# Gauss–Markov variance of the multiline propagation constant

## Problem

A set of $N\ge 2$ transmission lines with lengths $L_1,\dots,L_N$ and the same propagation constant $\gamma=\alpha+j\beta$ is measured between two unknown error two-ports. The phase lag $\theta_i$ of line $i$ carries an error of variance $s^2$, independent from line to line. Sums run over all $N$ lines unless marked otherwise, a bar denotes the mean over the lines, and

$$\bar L=\frac1N\sum_i L_i,\qquad u_i=L_i-\bar L,\qquad S=\sum_i u_i^2 . \tag{1}$$

**(a)** Reduce the measurements to a linear model for the phase constant $\beta$.

**(b)** Pair one common line with each of the others. Find the covariance of the pair phases, and show that the best linear unbiased estimate and its variance are

$$\hat\beta=\frac{\sum_i (L_i-\bar L)(\theta_i-\bar\theta)}{\sum_i (L_i-\bar L)^2},\qquad \operatorname{Var}\hat\beta=\frac{s^2}{S}, \tag{2}$$

whichever line is common.

**(c)** Derive (2) again from the likelihood, without choosing a common line.

**(d)** State what each route assumes.

**(e)** Evaluate the result for three coplanar lines on high-resistivity silicon at 40 GHz.

## (a) The measurement model

The time dependence is $e^{j\omega t}$, a forward wave varies along the line as $e^{-\gamma z}$, and phases are in radians. The cascade matrix $T$ of a two-port relates incident waves $a$ and outgoing waves $b$ by $(b_1,a_1)^{\mathsf T}=T\,(a_2,b_2)^{\mathsf T}$. There are four premises.

- **P1.** The lengths are known and are not all equal, so $S>0$.
- **P2.** The lines share one characteristic impedance, which is the reference impedance. The error two-ports have invertible cascade matrices $X$ and $Y$ that are the same in every measurement.
- **P3.** The errors are of phase type: they enter the exponent of a line's cascade matrix and leave that matrix diagonal. Their phase parts $\varepsilon_i$ are independent, with zero mean and equal variance $s^2>0$.
- **P4.** For each pair of lines it is known which eigenvalue belongs to the forward wave, and which multiple of $2\pi$ belongs to its phase.

The measured cascade matrix of line $i$ is then

$$M_i=X\begin{pmatrix}e^{-g_i}&0\\0&e^{g_i}\end{pmatrix}Y,\qquad g_i=g_0+\gamma L_i+\eta_i+j\varepsilon_i ,$$

where $\eta_i$ is the amplitude part of the error. The offset $g_0$ is unknown, because a shift of all the $g_i$ by one constant can be absorbed in $X$. For two lines $i$ and $k$ the matrix $Y$ cancels:

$$M_iM_k^{-1}=X\begin{pmatrix}e^{-(g_i-g_k)}&0\\0&e^{g_i-g_k}\end{pmatrix}X^{-1}.$$

This is a similarity transformation, so the eigenvalues are $e^{\mp(g_i-g_k)}$ whatever $X$ is. By P4 they yield $g_i-g_k$. With $\theta_i=\operatorname{Im}g_i$ and $\theta_0=\operatorname{Im}g_0$, the line phases and the observed pair phases are

$$\theta_i=\theta_0+\beta L_i+\varepsilon_i, \tag{3}$$

$$d_{ik}=\theta_i-\theta_k=\beta\,(L_i-L_k)+\varepsilon_i-\varepsilon_k . \tag{4}$$

A *linear* estimate is a weighted sum of pair phases with fixed weights. It is *unbiased* if its mean is $\beta$ for all values of $\beta$ and $\theta_0$. The *best* such estimate is the one of least variance.

Both derivations use three identities that follow from (1). For any number $\lambda$,

$$\sum_i u_i=0,\qquad \sum_i u_iL_i=S,\qquad \sum_i (L_i-\lambda)^2=S+N(\bar L-\lambda)^2 . \tag{5}$$

The first is the definition of the mean. The other two follow on inserting $L_i=u_i+\bar L$ and using the first. The first also shows that the numerator in (2) equals $\sum_i u_i\theta_i$.

## (b) First derivation: Gauss–Markov weighting of correlated pairs

**Step 1. The data vector.** Take line $k$ as common. Every other pair phase follows from the pairs with this line, since $d_{im}=d_{ik}-d_{mk}$. Every linear estimate is therefore a weighted sum of the $N-1$ values $d_{ik}$ with $i\ne k$. Collect them in a column $\mathbf d$, and the length differences $x_i=L_i-L_k$ in a column $\mathbf x$. By (4) the mean of $\mathbf d$ is $\beta\mathbf x$, and by P1 $\mathbf x\neq\mathbf 0$.

**Step 2. The covariance.** For $i,m\ne k$, P3 gives

$$\operatorname{Cov}(d_{ik},d_{mk})=E\big[(\varepsilon_i-\varepsilon_k)(\varepsilon_m-\varepsilon_k)\big]=s^2(\delta_{im}+1).$$

Each pair phase has variance $2s^2$. Two different pairs have covariance $s^2$, because both contain $-\varepsilon_k$, so their correlation coefficient is $1/2$. Let $\mathbf 1$ be the column of $N-1$ ones, $I$ the unit matrix and $J=\mathbf 1\mathbf 1^{\mathsf T}$. The covariance matrix is

$$V=s^2(I+J). \tag{6}$$

It is positive definite, since $\mathbf v^{\mathsf T}V\mathbf v=s^2[\mathbf v^{\mathsf T}\mathbf v+(\mathbf 1^{\mathsf T}\mathbf v)^2]>0$ for every $\mathbf v\ne\mathbf 0$.

**Step 3. The inverse.** Because $J^2=(N-1)J$, a trial inverse with an unknown number $\kappa$ gives

$$(I+J)(I-\kappa J)=I+\big[1-\kappa-\kappa(N-1)\big]J=I+(1-N\kappa)J .$$

The last term vanishes for $\kappa=1/N$, so

$$V^{-1}=\frac1{s^2}\Big(I-\frac JN\Big). \tag{7}$$

**Step 4. The best weights.** The estimate $\mathbf w^{\mathsf T}\mathbf d$ has mean $\beta\,\mathbf w^{\mathsf T}\mathbf x$ and variance $\mathbf w^{\mathsf T}V\mathbf w$. Being unbiased thus means $\mathbf w^{\mathsf T}\mathbf x=1$. One set of weights that meets this condition is

$$\mathbf w_*=\frac{V^{-1}\mathbf x}{Q},\qquad Q=\mathbf x^{\mathsf T}V^{-1}\mathbf x>0 .$$

Any other admissible set is $\mathbf w=\mathbf w_*+\mathbf v$ with $\mathbf v^{\mathsf T}\mathbf x=0$. The cross term in its variance vanishes, because $\mathbf v^{\mathsf T}V\mathbf w_*=\mathbf v^{\mathsf T}\mathbf x/Q=0$. What remains is

$$\mathbf w^{\mathsf T}V\mathbf w=\frac1Q+\mathbf v^{\mathsf T}V\mathbf v .$$

Since $V$ is positive definite, the unique minimum is at $\mathbf v=\mathbf 0$. This is the Gauss–Markov theorem for one parameter:

$$\hat\beta=\frac{\mathbf x^{\mathsf T}V^{-1}\mathbf d}{\mathbf x^{\mathsf T}V^{-1}\mathbf x},\qquad \operatorname{Var}\hat\beta=\frac1{\mathbf x^{\mathsf T}V^{-1}\mathbf x}. \tag{8}$$

**Step 5. Removal of the common line.** As $x_k=0$ and $d_{kk}=0$, the sums over $i\ne k$ may be extended to all $N$ lines. With (7),

$$s^2\,\mathbf x^{\mathsf T}V^{-1}\mathbf d=\sum_i x_id_{ik}-\frac1N\Big(\sum_i x_i\Big)\Big(\sum_i d_{ik}\Big)=\sum_i (x_i-\bar x)\,d_{ik}.$$

Here $\bar x=\bar L-L_k$, so $x_i-\bar x=u_i$, in which $L_k$ no longer appears. By (5),

$$s^2\,\mathbf x^{\mathsf T}V^{-1}\mathbf d=\sum_i u_i(\theta_i-\theta_k)=\sum_i u_i\theta_i .$$

The same steps with $\mathbf x$ in place of $\mathbf d$ give

$$s^2\,\mathbf x^{\mathsf T}V^{-1}\mathbf x=\sum_i u_i(L_i-L_k)=S .$$

Insertion in (8) yields

$$\boxed{\;\hat\beta=\frac1S\sum_i u_i\theta_i,\qquad \operatorname{Var}\hat\beta=\frac{s^2}{S}\;}$$

This is (2). The index $k$ has dropped out of both expressions. Every choice of common line therefore gives the same variance and, for a given set of readings, the same numerical estimate.

## (c) Second derivation: likelihood and information bound

**Step 1. The likelihood.** Work with the $N$ line phases (3), and keep $\theta_0$ as a second unknown parameter. Take the errors to be Gaussian; Step 6 removes this premise for linear estimates. The logarithm of the probability density $p$ of the phases is

$$\ell=\ln p=-\frac N2\ln(2\pi s^2)-\frac1{2s^2}\sum_i(\theta_i-\theta_0-\beta L_i)^2 .$$

Its derivatives at the true parameter values, the scores, are

$$U_0=\frac{\partial\ell}{\partial\theta_0}=\frac1{s^2}\sum_i\varepsilon_i,\qquad U_\beta=\frac{\partial\ell}{\partial\beta}=\frac1{s^2}\sum_i L_i\varepsilon_i .$$

Both have zero mean.

**Step 2. A constraint on every unbiased estimate.** Let $B(\theta_1,\dots,\theta_N)$ be any unbiased estimate of finite variance, linear or not, whose mean may be differentiated under the integral sign. Differentiate

$$\int B\,p\;d\theta_1\cdots d\theta_N=\beta$$

with respect to $\beta$ and to $\theta_0$, using $\partial p=p\,\partial\ell$. The results are $E[BU_\beta]=1$ and $E[BU_0]=0$. For any number $\lambda$ the combination

$$W_\lambda=U_\beta-\lambda U_0=\frac1{s^2}\sum_i(L_i-\lambda)\,\varepsilon_i$$

therefore satisfies

$$\operatorname{Cov}(B,W_\lambda)=1,\qquad \operatorname{Var}W_\lambda=\frac{S+N(\bar L-\lambda)^2}{s^2}, \tag{9}$$

where the variance follows from P3 and (5).

**Step 3. The bound.** The Cauchy–Schwarz inequality applied to (9) gives $\operatorname{Var}B\cdot\operatorname{Var}W_\lambda\ge1$. This holds for every $\lambda$ and is strongest where $\operatorname{Var}W_\lambda$ is least, at $\lambda=\bar L$. Hence

$$\operatorname{Var}B\ge\frac{s^2}{S}. \tag{10}$$

This is the Cramér–Rao bound. In matrix form, the covariance of the two scores is the Fisher information

$$F=\frac1{s^2}\begin{pmatrix}N&\sum_i L_i\\ \sum_i L_i&\sum_i L_i^2\end{pmatrix},\qquad \det F=\frac{NS}{s^4},$$

and the element of its inverse that belongs to $\beta$ is $(N/s^2)/\det F=s^2/S$.

**Step 4. The bound is reached.** The log-likelihood is a concave quadratic in the two parameters. Its maximum lies where both derivatives vanish:

$$\sum_i(\theta_i-\hat\theta_0-\hat\beta L_i)=0,\qquad \sum_i L_i(\theta_i-\hat\theta_0-\hat\beta L_i)=0 .$$

The first equation gives $\hat\theta_0=\bar\theta-\hat\beta\bar L$. Subtracting $\bar L$ times the first equation from the second and using (5) gives $\sum_i u_i\theta_i=\hat\beta S$, which is the slope in (2). Inserting (3),

$$\hat\beta-\beta=\frac1S\sum_i u_i\varepsilon_i=\frac{s^2}{S}\,W_{\bar L}. \tag{11}$$

The estimate is thus unbiased, and its variance is $(s^2/S)^2(S/s^2)=s^2/S$, equal to the bound.

It is also unique. Equations (9) and (11) give $\operatorname{Cov}(B,\hat\beta)=s^2/S$, so that

$$\operatorname{Var}(B-\hat\beta)=\operatorname{Var}B-\frac{s^2}{S}.$$

An unbiased estimate that reaches the bound therefore equals $\hat\beta$ with probability one.

**Step 5. Return to the observed pairs.** A function of the pair phases is a function of the line phases, so (10) applies to it. It remains to show that $\hat\beta$ can be formed from pair phases. Since $L_i-L_m=u_i-u_m$, expansion of the double sum with $\sum_i u_i=0$ gives

$$\sum_{i}\sum_{m}(u_i-u_m)(\theta_i-\theta_m)=2N\sum_i u_i\theta_i .$$

Each pair occurs twice on the left. The same identity with $L$ in place of $\theta$ gives $\sum_{i>m}(L_i-L_m)^2=NS$. Therefore

$$\hat\beta=\frac{\sum_{i>m}(L_i-L_m)\,d_{im}}{\sum_{i>m}(L_i-L_m)^2}. \tag{12}$$

All pairs enter (12) on the same footing, and no line is singled out. Writing $d_{im}=d_{ik}-d_{mk}$ expresses this one estimate through the pairs of any common line $k$.

**Step 6. Other error distributions.** A linear estimate has the form $\sum_i a_i\theta_i$ with $\sum_i a_i=0$. For any distribution that obeys P3, its mean is $\beta\sum_i a_iL_i$ and its variance is $s^2\sum_i a_i^2$. Neither expression depends on the shape of the distribution. The set of linear unbiased estimates, and their order by variance, are thus the same as in the Gaussian case. In that case $\hat\beta$ is the best of all unbiased estimates and is itself linear. It is consequently the best linear unbiased estimate under P3 alone, with variance $s^2/S$. This proves (2) a second time.

## (d) What each route assumes

Both routes rest on P1, P2, P4 and the diagonal form of the error. They differ as follows.

| | First route | Second route |
|---|---|---|
| Starting data | $N-1$ pair phases | $N$ line phases |
| Unknown offset | cancels in the differences | is a second parameter |
| Error statistics | zero mean and the covariance (6) | independent Gaussian errors of equal variance |
| Competing estimates | linear and unbiased | all unbiased ones of finite variance |
| Further condition | $V$ invertible, proved in Step 2 | differentiation under the integral |
| Conclusion | least variance among linear estimates | least variance among all competitors; among linear ones without the Gaussian premise |

**The first route needs two moments.** It uses independence solely to obtain (6), so uncorrelated errors of equal variance suffice. An additional random error shared by all lines cancels in (4) and changes nothing. In both routes $s$ cancels from the weights, so its value is needed for the variance but not for the estimate.

**The first route needs the off-diagonal terms of $V$.** Treating the pairs as uncorrelated amounts to replacing $V$ by $2s^2I$ in (8). The estimate becomes $\tilde\beta_k=\mathbf x^{\mathsf T}\mathbf d/\mathbf x^{\mathsf T}\mathbf x$, which is still unbiased. By (5), $\mathbf x^{\mathsf T}\mathbf x=S+Nu_k^2$ and $\mathbf 1^{\mathsf T}\mathbf x=-Nu_k$. Its true variance, found with (6), is

$$\operatorname{Var}\tilde\beta_k=s^2\,\frac{S+N(N+1)u_k^2}{(S+Nu_k^2)^2}=\frac{s^2}{S}\left[1+\frac{Nu_k^2\,\big[(N-1)S-Nu_k^2\big]}{(S+Nu_k^2)^2}\right]. \tag{13}$$

The excess term cannot be negative. Indeed $u_k=-\sum_{i\ne k}u_i$, so the Cauchy–Schwarz inequality gives $u_k^2\le(N-1)(S-u_k^2)$, that is, $Nu_k^2\le(N-1)S$. The variance that the uncorrelated treatment would report is a different quantity,

$$\sigma_{\mathrm{rep},k}^2=\frac{2s^2}{S+Nu_k^2}. \tag{14}$$

Both (13) and (14) depend on the common line. When $Nu_k^2>S$, the reported variance lies below the least variance that a linear unbiased estimate can have.

**The stronger conclusion of the second route needs the Gaussian premise.** For a counterexample, take six lines, three at each of two lengths that differ by $\Delta$. Let the errors be uniform on $[-h,h]$, so that $s^2=h^2/3$. Here $S=3\Delta^2/2$, and (2) gives the variance $2s^2/(3\Delta^2)$.

The least error $y_1$ and the greatest error $y_2$ within one group have the joint density $6(y_2-y_1)/(2h)^3$ for $y_1\le y_2$. Their midpoint has zero mean by symmetry, and its variance is

$$\int_{-h}^{h}\!\int_{-h}^{y_2}\Big(\frac{y_1+y_2}{2}\Big)^2\,\frac{6(y_2-y_1)}{(2h)^3}\,dy_1\,dy_2=\frac{h^2}{10}=\frac{3s^2}{10}.$$

Now form the midpoint of the extreme phases in each group, subtract the two midpoints, and divide by $\Delta$. The offset cancels, and the result is an unbiased nonlinear estimate of $\beta$ with variance $3s^2/(5\Delta^2)$. This is $9/10$ of $s^2/S$, so (10) does not extend to all error distributions.

**Both routes need P4.** If the phase of line $i$ is taken on a branch that is too high by $2\pi$, then (2) shifts $\hat\beta$ by $2\pi u_i/S$. The variance $s^2/S$ contains no allowance for such a shift.

**Both routes carry over to the attenuation constant.** The real part of $g_i$ obeys an equation of the form (3), with $\alpha$ and $\eta_i$ in place of $\beta$ and $\varepsilon_i$. If the $\eta_i$ are independent, with zero mean and equal variance $s_\eta^2$, the same weights apply. The squared modulus of a complex error is the sum of the squares of its two parts, so

$$\hat\gamma=\frac1S\sum_i u_i\,(g_i-g_k),\qquad E\,|\hat\gamma-\gamma|^2=\frac{s_\eta^2+s^2}{S}.$$

## (e) Three coplanar lines on silicon

**Model.** The lengths are $L_1=$ 0.2 mm, $L_2=$ 0.7 mm and $L_3=$ 2.7 mm, and the frequency is 40 GHz. The phase error has an assumed standard deviation $s=$ 0.01 rad. The high-resistivity substrate is modelled as a lossless half-space with the static relative permittivity of silicon, $\epsilon_r=$ 11.7 (compiled value, Ioffe Institute). The conductors are taken as perfect and of zero thickness, with vacuum above them, and the mode as quasi-static. The numbers below belong to this model.

Without the substrate, the electric field is mirror-symmetric about the conductor plane and has no normal component in the slots. The same field therefore meets the interface conditions when the substrate is present. The lower half of the capacitance is multiplied by $\epsilon_r$ and the inductance is unchanged, so

$$\epsilon_{\mathrm{eff}}=\frac{\epsilon_r+1}{2},\qquad \beta=\frac{\omega}{c}\sqrt{\epsilon_{\mathrm{eff}}},$$

with $c$ the speed of light in vacuum. This gives $\epsilon_{\mathrm{eff}}=$ 6.35 and $\beta=$ 2112.5 rad/m.

**Variance.** The mean length is 1.20 mm. The centred lengths $u_1,u_2,u_3$ are -1.00 mm, -0.50 mm and 1.50 mm, so $S=$ 3.50 mm². The standard deviation of the best estimate is $\sigma_\beta=s/\sqrt S=$ 5.35 rad/m, or 0.253 % of $\beta$. Since $\epsilon_{\mathrm{eff}}\propto\beta^2$, the standard deviation of the extracted permittivity is, to first order in $\sigma_\beta/\beta$, $2\epsilon_{\mathrm{eff}}\sigma_\beta/\beta=$ 0.032.

**Estimate.** Take the made-up unwrapped readings $d_{21}=$ 1.070 rad and $d_{31}=$ 5.275 rad, from which $d_{32}=$ 4.205 rad. None is a multiple of $\pi$, so each pair has two distinct eigenvalues. Equation (2) gives $\hat\beta=(u_2d_{21}+u_3d_{31})/S=$ 2107.9 rad/m, which corresponds to an effective permittivity of 6.32.

For three lines, (6) and (7) read

$$V=s^2\begin{pmatrix}2&1\\1&2\end{pmatrix},\qquad V^{-1}=\frac1{3s^2}\begin{pmatrix}2&-1\\-1&2\end{pmatrix}.$$

The table evaluates (8) for each common line, together with the estimate that ignores the correlation. All entries are in rad/m.

| Common line $k$ | $\hat\beta$ from (8) | $\sigma_\beta$ from (8) | $\tilde\beta_k$ | True deviation of $\tilde\beta_k$, (13) | Reported deviation, (14) |
|---|---|---|---|---|---|
| 1 | 2107.9 | 5.35 | 2111.2 | 6.06 | 5.55 |
| 2 | 2107.9 | 5.35 | 2104.7 | 6.00 | 6.86 |
| 3 | 2107.9 | 5.35 | 2107.1 | 5.39 | 4.42 |

The estimate that ignores the correlation changes with the common line, and its true standard deviation exceeds $\sigma_\beta$ in all three cases. With line 3 as common, $3u_3^2>S$, and the reported deviation falls below the attainable minimum. The Gauss–Markov estimate and its standard deviation $s/\sqrt S$ are the same in all three rows.

The length $L_2$ of the middle line is varied in the figure from $L_1=$ 0.2 mm to $L_3=$ 2.7 mm, with $s=$ 0.01 rad and line 3 as common; the table corresponds to $L_2=$ 0.7 mm. The true standard deviation of $\tilde\beta_3$, which ignores the correlation, equals the Gauss–Markov value $s/\sqrt S$ at $L_2=L_1$ and exceeds it elsewhere. The reported deviation lies below this attainable minimum for $L_2$ less than 2.03 mm, where $3u_3^2>S$.

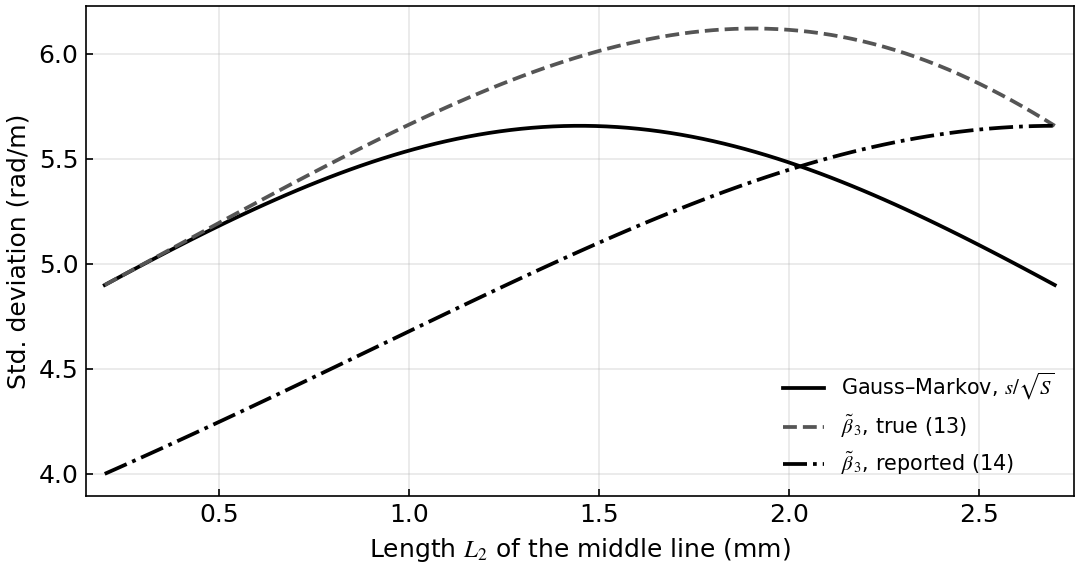

